# Choosing a filter for a saturated photomultiplier

A silicon photomultiplier has $N$ equal cells, each of which gives the same charge whether one photon or several trigger it. The mean photon number $\mu$ of a pulse is recovered by inverting the saturation curve. The figure shows a model of this for Poisson light and photon detection efficiency $\varepsilon$. All photons arrive before any cell recovers, and there is no crosstalk, afterpulsing or dark count. In panel (c), the relative spread is the standard deviation of the recovered photon number divided by $\mu$.

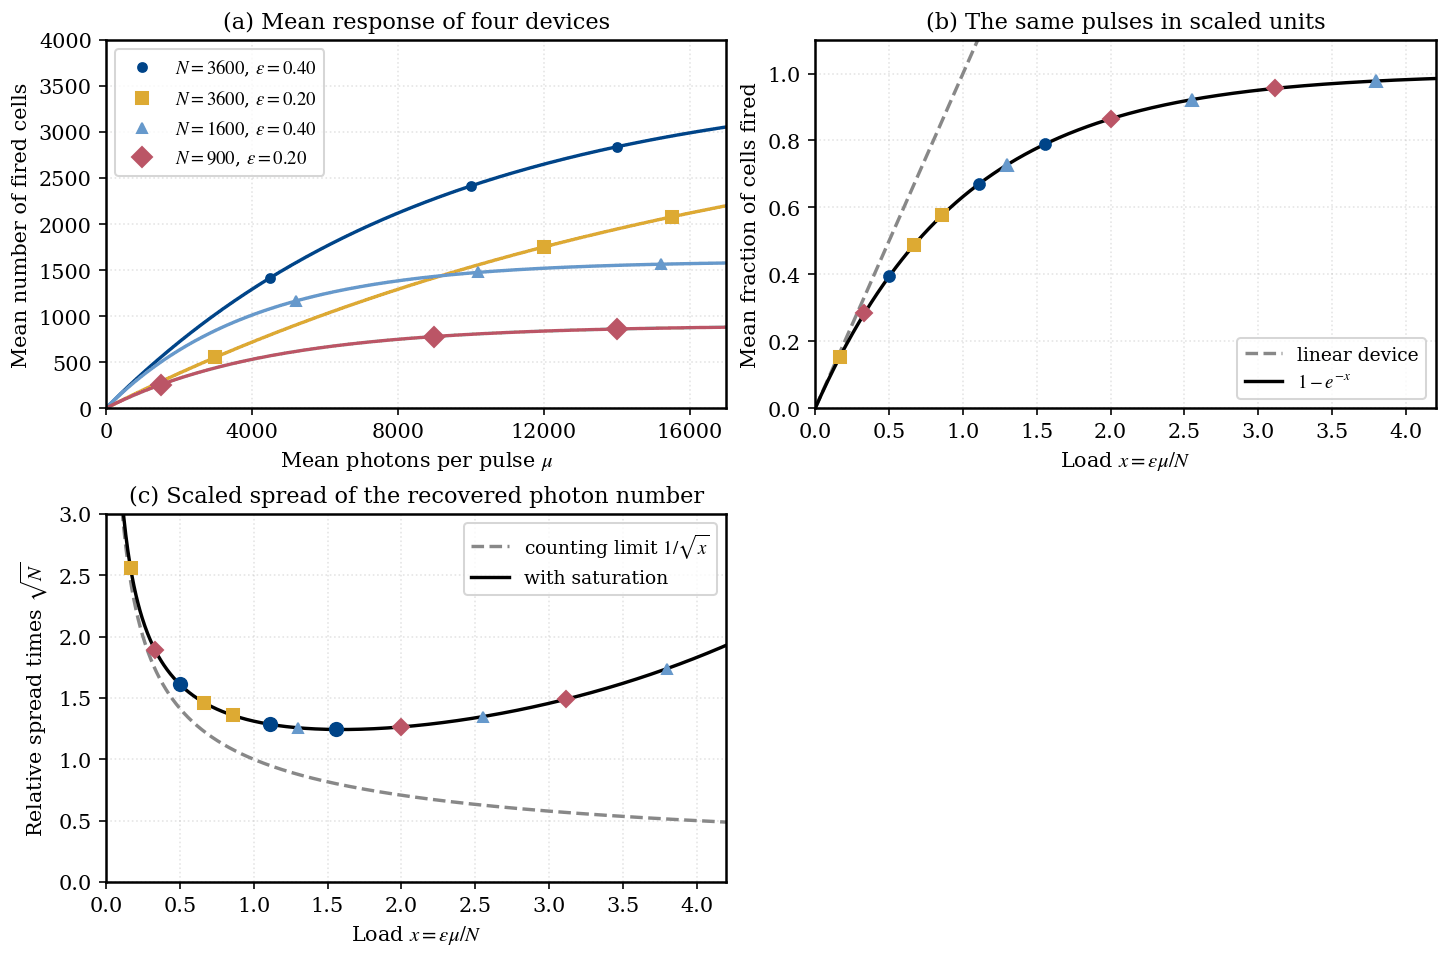

## Exercise

Take the brightest pulse marked for the device with $N=1600$ (light-blue triangles). A neutral filter of exactly known transmission $T$ may be placed in front of the device, and the recovered photon number is then divided by $T$.

1. What is the smallest $T$ for which the relative spread is no larger than without the filter?
2. Which $T$ gives the least spread? How many unfiltered pulses would have to be averaged to match one pulse taken with this filter?

## Solution

**The filter as a shift.** Filtered Poisson light is still Poisson, so the filter only moves the pulse along the solid curve of panel (c), from load $x$ to $Tx$. Dividing by a known $T$ leaves the relative spread unchanged.

**1.** Start at the rightmost triangle in panel (c), at $x\approx3.8$, and go horizontally left to the falling branch of the solid curve. You meet it at $x\approx0.4$, so

$$T\approx\frac{0.4}{3.8}\approx0.1 .$$

About nine tenths of the light can be discarded without loss of precision.

Panel (b) shows why. The inversion uses the logarithm of the number of dark cells, so a relative error in that number becomes an equal absolute error in $x$.

- **Without the filter:** the gap between the last triangle and 1 is about 0.02, which leaves some 35 dark cells. They fluctuate by about $\sqrt{35}\approx6$, or 17%. The relative error of the load is $0.17/3.8\approx4\%$.
- **With the filter:** at $x\approx0.4$ about a third of the cells fire and some 1070 stay dark. Their binomial fluctuation is $\sqrt{1070\times0.33}\approx19$, or 1.8%. Divided by the much smaller load, this is $0.018/0.4\approx4\%$ again.

**2.** The solid curve is lowest near $x=1.6$, so

$$T\approx\frac{1.6}{3.8}\approx0.42 .$$

The minimum is shallow, so the exact choice matters little. Averaging $M$ independent pulses reduces the spread by $\sqrt M$. The required $M$ is therefore the squared ratio of the two heights on the curve:

$$M\approx\left(\frac{1.74}{1.24}\right)^2\approx2 .$$

One pulse with more than half its light removed fixes $\mu$ as well as two full pulses do.